ENERGY-DIFFUSION LIMIT OF THERMAL BOND RUPTURE

Result. A weakly damped classical bond in a harmonic well cut off at energy Eb ruptures at the rate

  Γ = g (Eb/kT) exp(−Eb/kT)

for Eb ≫ kT, g Eb/kT ≪ ω0/(2π) and ħω0 ≪ kT. Here g is the energy relaxation rate and ω0 the angular frequency of the bond. Sections 1 to 5 derive this rate. Section 6 replaces the classical well by a ladder of quantum levels, which yields the third condition and the rate for a stiff bond. Section 7 applies the ladder to a Si–H stretch mode.

1. PREMISES AND CONVENTIONS

(a) The bond is one coordinate x with effective mass m. For x < xc the potential is U = mω0²x²/2, and Eb = mω0²xc²/2. A bond that passes xc is broken and does not return.

(b) The surroundings at temperature T act through friction and white noise:

  dx = v dt
  dv = −ω0²x dt − g v dt + √(2g kT/m) dW

W is a Wiener process with (dW)² = dt, and the stochastic differentials are read in the Itô sense. The symbol k occurs only in kT, the thermal energy.

(c) Damping is weak: the energy lost to friction in one period at the top of the well is much less than kT.

(d) The barrier is high: b = Eb/kT ≫ 1.

(e) The rate Γ is defined in a steady state. Each ruptured bond is replaced by an intact one at the bottom of the well. Γ is the number of ruptures per unit time divided by the number of intact bonds. In a steady state the population equals the supply rate times the mean life, so 1/Γ is the mean life of a bond that starts at the bottom.

2. FROM THE COORDINATE TO THE ENERGY

The energy is E = mv²/2 + mω0²x²/2. Itô's rule gives

  dE = mω0²x v dt + m v dv + (m/2)(dv)².

The last term is (m/2)(2g kT/m) dt = g kT dt. In m v dv the elastic force cancels the first term. What remains is

  dE = (g kT − g m v²) dt + v √(2m g kT) dW.

Weak damping lets E stay nearly constant during one period, so the coefficients may be averaged over the unperturbed motion x = a cos ω0t. The average of m v² is

  ⟨m v²⟩ = mω0²a²/2 = E.

The drift A and the diffusion coefficient D, defined as half the variance gained per unit time, are therefore

  A = −g(E − kT),  D = g kT E.

Without a cut-off the mean energy obeys d⟨E⟩/dt = −g(⟨E⟩ − kT). The friction coefficient g of premise (b) is thus the energy relaxation rate. The amplitude, which goes as √E, relaxes at g/2 when noise is absent.

Let P(E) dE be the number of bonds with energy in dE. The current of bonds up the energy axis is

  J = A P − d(D P)/dE
    = −g(E − kT)P − g kT P − g kT E dP/dE
    = −g E (P + kT dP/dE).

It vanishes for P ∝ exp(−E/kT), the Boltzmann distribution of a harmonic oscillator, whose density of states is constant in E.

3. STEADY CURRENT AND POPULATION

A bond whose energy reaches Eb passes xc within one period. Bonds are thus removed at Eb, and the boundary condition is P(Eb) = 0. Between the source at E = 0 and the sink at Eb the current J is constant.

Write P = exp(−E/kT) f(E). Then P + kT dP/dE = kT exp(−E/kT) df/dE, and the current equation becomes

  df/dE = −J exp(E/kT)/(g kT E).

Integration down from Eb, where f = 0, gives

  P(E) = (J/(g kT)) exp(−E/kT) ∫ from E to Eb of exp(E′/kT)/E′ dE′.

Near E = 0 this P grows as a logarithm, which is integrable. The number of intact bonds is

  n = ∫ from 0 to Eb of P dE.

Exchange the order of integration, so that E runs from 0 to E′ first. The inner integral is kT[1 − exp(−E′/kT)]. With y = E′/kT,

  n = (J/g) I(b),  I(b) = ∫ from 0 to b of (e^y − 1)/y dy.

Since Γ = J/n,

  Γ = g/I(b).  (1)

The high-barrier premise has not yet been used in the solution of the averaged equation. The integral can also be written I(b) = Ei(b) − ln b − γ, where Ei is the exponential integral and γ is Euler's constant.

4. HIGH BARRIER

Compare I(b) with e^b/b. Both diverge as b → ∞, so the limit of their ratio follows from the ratio of their derivatives:

  I′(b) = (e^b − 1)/b
  (e^b/b)′ = (e^b/b)(1 − 1/b)
  ratio = (1 − e^(−b))/(1 − 1/b) → 1.

Hence I(b) → e^b/b in the sense of ratios, and (1) becomes

  Γ = g b e^(−b) = g (Eb/kT) exp(−Eb/kT).  (2)

The first correction follows in the same way. The derivative of I − e^b/b is e^b/b² − 1/b, and the derivative of e^b/b² is (e^b/b²)(1 − 2/b). Their ratio tends to 1, so

  I(b) = (e^b/b)[1 + 1/b + o(1/b)]
  Γ = g b e^(−b)[1 − 1/b + o(1/b)].

The ratio of rate (1) to rate (2) at three barriers:

  b = 10:  0.885
  b = 20:  0.947
  b = 40:  0.974

If g does not depend on temperature, (2) also fixes the slope of an Arrhenius plot. With β = 1/kT,

  −d ln Γ/dβ = Eb − 1/β = Eb − kT.

The apparent activation energy lies below the cut-off energy by kT, because the prefactor is proportional to 1/T.

5. THE WEAK-DAMPING CONDITION

At E = Eb friction removes energy at the mean rate g Eb. The loss in one period 2π/ω0 is

  δ = 2πg Eb/ω0.

Premise (c) reads δ ≪ kT, or

  g Eb/kT ≪ ω0/(2π).  (3)

The noise changes the energy in one period by a root-mean-square amount √(2D·2π/ω0) = √(2δ kT) at the top. This is also much less than kT when δ ≪ kT. One condition thus covers both drift and noise.

The right side of (3) is the attempt frequency. To see this, suppose that the Boltzmann distribution were maintained up to xc, normalised over the uncut parabola. The outward current per bond through xc would be

  Γeq = √(mω0²/(2πkT)) e^(−b) · √(m/(2πkT)) ∫ from 0 to ∞ of v exp(−mv²/(2kT)) dv.

The integral over v is kT/m, so

  Γeq = (ω0/(2π)) e^(−b).

Division of (2) by this rate gives

  Γ/Γeq = 2πg b/ω0 = δ/kT ≪ 1.

The slow step is the supply of energy to the bond. The rate is proportional to g and, at fixed g and Eb, does not contain ω0.

6. QUANTUM LADDER AND THE CLASSICAL CONDITION

Replace the continuous energy by levels n = 0, 1, 2, … with spacing ħω0. Define

  u = ħω0/kT,  n̄ = 1/(e^u − 1).

Premises of the ladder: the bath couples linearly to x, the level populations p_n obey rate equations, and the rates at which levels are left are much less than ω0. The transition rates are

  n → n + 1:  g(n + 1) n̄
  n + 1 → n:  g(n + 1)(n̄ + 1).

For the uncut ladder they give d⟨n⟩/dt = g⟨(n + 1)n̄ − n(n̄ + 1)⟩ = −g(⟨n⟩ − n̄). Thus g is again the energy relaxation rate.

Let the bond rupture on arrival at level N, with Eb = Nħω0 measured from level 0. Ruptured bonds are replaced in level 0. The steady current between neighbouring levels is

  J = g(n + 1)[n̄ p_n − (n̄ + 1)p_(n+1)],  n = 0 … N − 1,  p_N = 0.

Put p_n = q^n f_n with q = n̄/(n̄ + 1) = e^(−u). Then

  f_n − f_(n+1) = J q^(−n)/[g n̄ (n + 1)],

and summation down from f_N = 0 gives

  f_n = (J/(g n̄)) Σ(l = n … N − 1) q^(−l)/(l + 1).

Sum p_n over n, exchange the two sums, and use Σ(n = 0 … l) q^n = (1 − q^(l+1))/(1 − q) together with n̄(1 − q) = q. With j = l + 1 the population divided by J is 1/Γ, so

  g/Γ = Σ(j = 1 … N) (e^(ju) − 1)/j.  (4)

Classical limit. Set y_j = ju and hold b = Nu fixed. The sum is

  Σ u (e^(y_j) − 1)/y_j,

a Riemann sum with step u for the integral I(b). As u → 0, (4) becomes (1). This is the origin of the condition ħω0 ≪ kT.

High ladder at fixed u. Count levels down from the top, i = N − j, and multiply (4) by N e^(−Nu):

  N e^(−Nu) g/Γ = Σ(i = 0 … N − 1) [N/(N − i)] (e^(−iu) − e^(−Nu)).

For each fixed i the term tends to e^(−iu) as N → ∞. Since N ≤ (N − i)(i + 1) for 0 ≤ i ≤ N − 1, each term is at most (i + 1)e^(−iu), which has a finite sum. The limit may therefore be taken term by term, and the geometric series gives 1/(1 − e^(−u)). Hence

  Γ = g (Eb/ħω0)(1 − e^(−ħω0/kT)) exp(−Eb/kT).  (5)

The ratio of (5) to (2) is

  (1 − e^(−u))/u,

which tends to 1 for u → 0 and to 1/u for u ≫ 1. For a stiff bond the factor Eb/kT in the prefactor is thus replaced by the number of levels N = Eb/ħω0.

The Arrhenius slope of (5) at constant g is

  −d ln Γ/dβ = Eb − ħω0 n̄.

The thermal energy kT of section 4 is replaced by the mean thermal excitation of the mode.

Decay of a population. For N = 12 and ħω0 = kT, the smallest eigenvalue of the rate matrix, which is the decay constant at long times without replacement, agrees with Γ from (4) to within one part in a thousand. In this example the steady-state rate is also the rate constant of first-order bond loss.

7. ILLUSTRATION: A MODEL Si–H STRETCH MODE AT 400 K

Model parameters, all assumed:

  quantum ħω0 = 0.25 eV
  lifetime of level 1, τ1 = 1 ns
  rupture on arrival at level N = 10

The cut-off energy is Eb = Nħω0 = 2.50 eV. The results below belong to this model.

Step 1, classical or quantum. The thermal energy is kT = 34.5 meV, so

  u = ħω0/kT = 7.25
  b = Eb/kT = 72.5.

The barrier is high, but u is not small. The classical condition fails, and the ladder formulas apply.

Step 2, relaxation rate. Level 1 is left downwards at g(n̄ + 1) and upwards at 2g n̄. Its lifetime therefore fixes g through

  g = 1/[τ1(1 + 3n̄)].

With n̄ = 7.09 × 10⁻⁴ this gives g = 9.98 × 10⁸ s⁻¹.

Step 3, weak damping. The highest intact level, N − 1, is left at the total rate

  g[(N − 1)(n̄ + 1) + N n̄] = 8.99 × 10⁹ s⁻¹.

The angular frequency is ω0 = 3.80 × 10¹⁴ s⁻¹. The ratio of the two is 2.37 × 10⁻⁵, so the ladder premise on the rates is met. The classical measure of damping, (g Eb/kT)/(ω0/2π), is 0.00120 and also satisfies (3).

Step 4, rupture rate. The sum (4) gives

  Γ = 3.16 × 10⁻²² s⁻¹,

and the high-ladder formula (5) gives 3.16 × 10⁻²² s⁻¹. The mean life of the model bond is 1/Γ = 3.16 × 10²¹ s.

Step 5, cost of the classical formula. Inserted outside its range, (2) would give 2.30 × 10⁻²¹ s⁻¹. This exceeds the ladder result (4) by a factor of 7.26. The exponential is the same in both, and the excess comes from the prefactor: the classical formula counts Eb in units of kT, whereas this bond climbs in N steps of ħω0.

Step 5 is extended here to other values of u = ħω0/kT: the ratio of the classical rate (2) to the high-ladder rate (5) is plotted at equal g, Eb and T, so that it depends on u alone. The ratio stays near 1 for u ≪ 1 and approaches u for u ≫ 1. The model bond, at u = 7.25, lies practically on the stiff-bond limit.

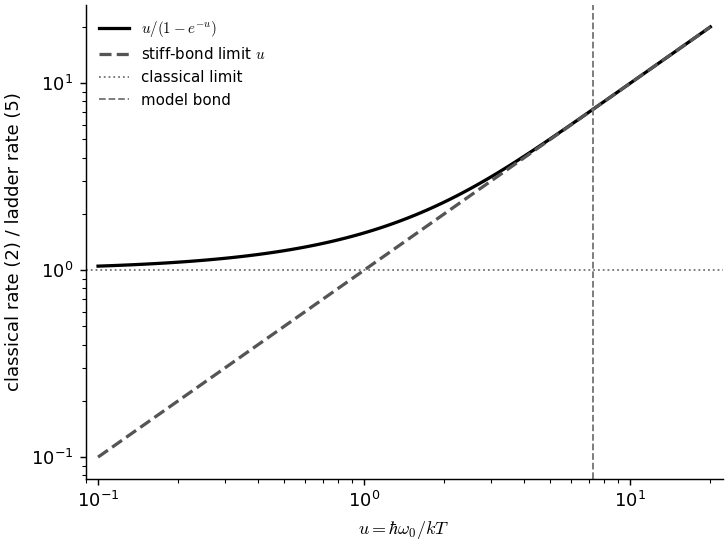

